# Charge-transfer limit of a modulation-doped Ga₂O₃ electron gas: limits and scaling

## 1. Balance at the donor sheet

**Premises**

- (Al,Ga)₂O₃ barrier on Ga₂O₃. Donor sheet in the barrier at distance $s$ (spacer) from the interface.
- One permittivity $\varepsilon$ and one isotropic mass $m$. No fixed charge in spacer or channel, zero field deep in the channel layer.
- $T\to0$, one subband filled, spin degeneracy 2. No wave function in the barrier.
- $q>0$ is the elementary charge. Electron energies are counted from the channel band edge at the interface.

Gauss's law gives the spacer field $qn/\varepsilon$ for sheet density $n$. The band edge falls from $\Delta E_c$ at the interface to $\Delta E_c-q^2ns/\varepsilon$ at the donors. The donor level lies $E_D$ below that edge. Donors start to hold electrons when this level meets the Fermi level:

$$\Delta\equiv\Delta E_c-E_D=\underbrace{\frac{q^2ns}{\varepsilon}}_{S}+E_0(n)+\underbrace{\frac{\pi\hbar^2n}{m}}_{K},\qquad \Delta>0 .$$

$K$ follows from $n=k_F^2/2\pi$ and $K=\hbar^2k_F^2/2m$. The right side rises with $n$ (with $E_0$ from section 2), so there is one root. It is the largest density with empty donors.

## 2. Subband energy

Closure: the interface field is continued through the well, $V(z)=q^2nz/\varepsilon$ for $z>0$, with a hard wall at $z=0$. The Airy function solves this well:

$$E_0=\gamma\left(\frac{\hbar^2}{2m}\right)^{1/3}\left(\frac{q^2n}{\varepsilon}\right)^{2/3},\qquad \mathrm{Ai}(-\gamma)=0 .$$

The first two roots are $\gamma=$ 2.3381 and $\gamma_2=$ 4.0879.

The gas screens its own field, so the Hartree potential lies nowhere above this line. The closure therefore gives an upper bound to the Hartree $E_0$ at fixed $n$. With one filled subband, the resulting limit is a lower bound to the Hartree limit.

## 3. Dimensional analysis

The inputs are $\Delta$, $s$, $\hbar^2/m$ and $q^2/\varepsilon$, built from energy and length. Natural units:

$$a=\frac{4\pi\varepsilon\hbar^2}{mq^2},\qquad \mathcal R=\frac{\hbar^2}{2ma^2}.$$

Five quantities (with $n$) and two dimensions leave three groups:

$$\frac{\Delta}{\mathcal R}=2\pi\left(1+\frac{4s}{a}\right)na^2+\gamma\,(8\pi na^2)^{2/3}.$$

$S$ and $K$ are both linear in $n$, with $K/S=a/4s$. Filling the subband thus acts as extra spacer $a/4$:

$$S+K=\frac{q^2n}{\varepsilon}L,\qquad L=s+\frac a4 .$$

Set $y=(S+K)/E_0$. Since $y\propto n^{1/3}$, the balance collapses to one parameter:

$$y^3+y^2=\lambda,\qquad \lambda=\frac{2m\Delta L^2}{\gamma^3\hbar^2},\qquad n=\frac{\varepsilon\Delta}{q^2L}\,\frac{y}{1+y}.$$

With $y=(2c-1)/3$ the cubic becomes $4c^3-3c=27\lambda/2-1$. For $\lambda\ge4/27$,

$$y=\frac13\left[2\cosh\left(\frac13\,\mathrm{arcosh}\left(\frac{27\lambda}{2}-1\right)\right)-1\right].$$

For $\lambda<4/27$, replace cosh and arcosh by cos and arccos.

## 4. The two regimes

**Small $\lambda$: subband energy dominates.** From $y=\sqrt\lambda\,(1+y)^{-1/2}=\sqrt\lambda-\lambda/2+\dots$, cubed:

$$n=n_E\left[1-\tfrac32\sqrt\lambda+\dots\right],\qquad n_E=\frac{\varepsilon}{\hbar q^2}\sqrt{\frac{2m\Delta^3}{\gamma^3}} .$$

The spacer drops out of the leading term.

**Large $\lambda$: linear terms dominate.** From $y^3=\lambda-y^2$ by iteration:

$$n=n_L\left[1-\lambda^{-1/3}+\tfrac23\lambda^{-2/3}+\dots\right],\qquad n_L=\frac{\varepsilon\Delta}{q^2L}.$$

**Bounds.** Dropping positive terms from the balance gives $n<n_E$ and $n<n_L$ at any $\lambda$.

**Crossover.** $E_0=S+K$ means $y=1$, hence $\lambda=2$.

## 5. Where one subband stops being enough

The second subband stays empty while $K<E_1-E_0=rE_0$, with $r=\gamma_2/\gamma-1=$ 0.748. Two equivalent forms:

$$n<n_1=\frac{8(\gamma_2-\gamma)^3}{\pi a^2},\qquad y<\frac{4rL}{a}.$$

Consequences:

- $K$ stays below $E_0$ because $r<1$. A limit dominated by $K$ lies outside the premises.
- At $s=0$, $L=a/4$ and $y<r<1$. Without a spacer the crossover $y=1$ is out of reach.
- The large-$\lambda$ regime needs $L\gg a$, thus a thick spacer compared with $a$.

## 6. Local exponents

Let $f_S,f_K,f_E$ be the shares of $S,K,E_0$ in $\Delta$, with sum 1. Differentiate the balance, using $E_0\propto m^{-1/3}\varepsilon^{-2/3}n^{2/3}$. With $d=1-f_E/3$ and $p_x=\partial\ln n/\partial\ln x$:

$$p_\Delta=\frac1d,\quad p_s=-\frac{f_S}{d},\quad p_m=\frac{f_K+f_E/3}{d},\quad p_\varepsilon=\frac{f_S+2f_E/3}{d}.$$

Dimensions demand two sum rules, and the formulas obey both:

$$p_\Delta=p_m+p_\varepsilon,\qquad p_s-2p_m-p_\varepsilon=-2 .$$

$p_\Delta$ runs from 3/2 (small $\lambda$) to 1 (large $\lambda$).

## 7. Parameter by parameter

**Energy $\Delta$** (others fixed). $\lambda\propto\Delta$.

- Small: $n\to n_E\propto\Delta^{3/2}$, relative correction $-\frac32\sqrt\lambda\propto\Delta^{1/2}$.
- Large: the equation tends to $n_L\propto\Delta$, relative correction $-\lambda^{-1/3}\propto\Delta^{-1/3}$. The one-subband range ends at $n_1$.
- Crossover: $\Delta_\times=\gamma^3\hbar^2/(mL^2)$.

**Spacer $s$.**

- Small: let $n_0,y_0$ be the solution at $s=0$. Treat $S$ as a perturbation. It lowers $n$ by the fraction $S/(K+\frac23E_0)$:

$$n=n_0\left[1-\frac{4s}{a}\,\frac{y_0}{y_0+2/3}+\dots\right].$$

- Large: $L\to s$, and

$$n=\frac{\varepsilon\Delta}{q^2s}\left[1-\gamma\left(\frac{\hbar^2}{2m\Delta s^2}\right)^{1/3}+\dots\right].$$

The correction shown falls as $s^{-2/3}$. The next one, $-a/4s$, comes from $K$.

- Crossovers: $S=K$ at $s=a/4$. $S+K=E_0$ at $s_\times=\sqrt{\gamma^3\hbar^2/(m\Delta)}-a/4$, if this is positive.

**Mass $m$** (with $s>0$). $a\propto1/m$, so $\lambda\propto m(s+a/4)^2$ grows at both ends. Its minimum lies at $a=4s$, or

$$m_*=\frac{\pi\hbar^2\varepsilon}{q^2s}.$$

There $S=K$, and the share $f_E=1/(1+y)$ is largest.

- Large: the same two-term form as for large $s$, with correction $\propto m^{-1/3}$.
- Small: the equation alone gives

$$n\to\frac{m\Delta}{\pi\hbar^2}\left[1-\gamma\left(\frac{8\hbar^2}{m\Delta a^2}\right)^{1/3}+\dots\right],$$

with correction $\propto m^{1/3}$. This is the $K$-dominated limit excluded in section 5.

- Crossovers: $m(s+a/4)^2=\gamma^3\hbar^2/\Delta$, a quadratic in $m$.

**Permittivity $\varepsilon$** (with $s>0$). $a\propto\varepsilon$.

- Small: $\lambda$ tends to the constant $\lambda_s=2m\Delta s^2/(\gamma^3\hbar^2)$, with root $y_s$. Now $K$ is the perturbation:

$$n=\frac{\varepsilon\Delta}{q^2s}\,\frac{y_s}{1+y_s}\left[1-\frac{a}{4s}\,\frac{y_s}{y_s+2/3}+\dots\right].$$

Thus $n\propto\varepsilon$, with a relative correction $\propto\varepsilon$.

- Large: the small-mass formula applies, with correction $\propto\varepsilon^{-2/3}$, again outside the one-subband range.
- Crossover: $a/4=\sqrt{\gamma^3\hbar^2/(m\Delta)}-s$, if this is positive.

**End of the one-subband range in $m$ and $\varepsilon$.** $K/E_0\propto(\varepsilon/m)^{2/3}n^{1/3}$. Since $0<p_m<1$ and $p_\varepsilon>0$, this ratio falls with $m$ and rises with $\varepsilon$. Each parameter has one end point, from $n=n_1$:

$$\Delta=\frac{8(\gamma_2-\gamma)^3\hbar^2}{ma^2}\left(1+\frac1r+\frac{4s}{a}\right).$$

## 8. Numbers for a 1 nm spacer

Model system: spacer 1 nm, assumed offset $\Delta E_c=$ 0.4 eV, assumed donor depth $E_D=$ 0.1 eV, assumed relative permittivity 10, assumed mass 0.28 $m_e$. All results below are the model's.

| Quantity | Value |
|---|---|
| $\Delta$ | 0.300 eV |
| $a/4$ | 0.472 nm |
| $L$ | 1.47 nm |
| $\lambda$ | 0.374 |
| $y$ | 0.499 |
| **limit $n$** | **3.75 × 10¹² cm⁻²** |
| $S$ | 67.9 meV |
| $K$ | 32.1 meV |
| $E_0$ | 200 meV |
| $n_0$ (no spacer) | 5.37 × 10¹² cm⁻² |
| $n_E$ | 6.89 × 10¹² cm⁻² |
| $n_L$ | 1.13 × 10¹³ cm⁻² |
| $n_1$ | 3.82 × 10¹⁴ cm⁻² |

- $n<n_1$: one filled subband is consistent in this well.
- $E_0$ takes more than half of $\Delta$.
- Neither two-term form serves here. The small-$\lambda$ correction is 0.917 of the leading term. The large-$\lambda$ correction is 1.39, above 1, and would make $n$ negative. Use the closed form.

**Crossovers $E_0=S+K$**, one parameter varied at a time:

| Varied | Crossover | One-subband range |
|---|---|---|
| $\Delta$ | 1.60 eV | below 14.5 eV |
| $s$ | 2.93 nm | all $s\ge0$ |
| $m/m_e$ | 2.98 | above 0.0106 |
| $\varepsilon/\varepsilon_0$ | 50.9 | below 54.5 |

The quadratic for $m$ has a second root at 0.00588 $m_e$. It lies below the end of the one-subband range and is discarded. The subband share peaks at $m_*=$ 0.132 $m_e$.

The spacer crossover $E_0=S+K$ is shown by plotting the limit $n$ against $s$ with its bounds $n_E$ and $n_L$, at fixed $\Delta=$ 0.300 eV, relative permittivity 10 and mass 0.28 $m_e$. For thin spacers the limit levels off below $n_E$, because the filling term $K$ remains at $s=0$; for thick spacers it approaches $n_L$ from below. At $s_\times=$ 2.93 nm, where $y=1$, it is half of $n_L$.

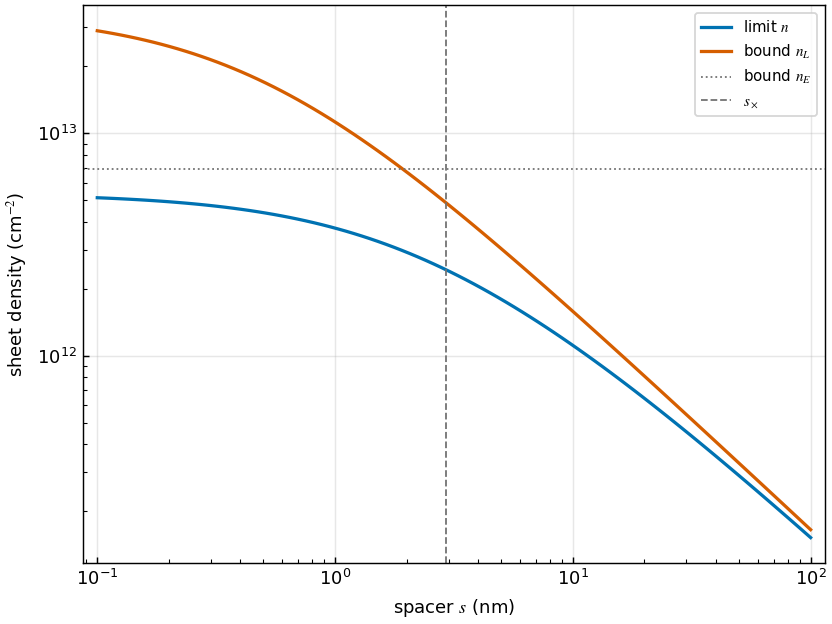

**Local exponents:** $p_\Delta=$ 1.29, $p_s=$ −0.291, $p_m=$ 0.423, $p_\varepsilon=$ 0.863.

To first order, 1% more $\Delta$ raises the limit by 1.29%, while a 1% thinner spacer raises it by 0.291%. Removing the spacer altogether multiplies the limit by 1.43.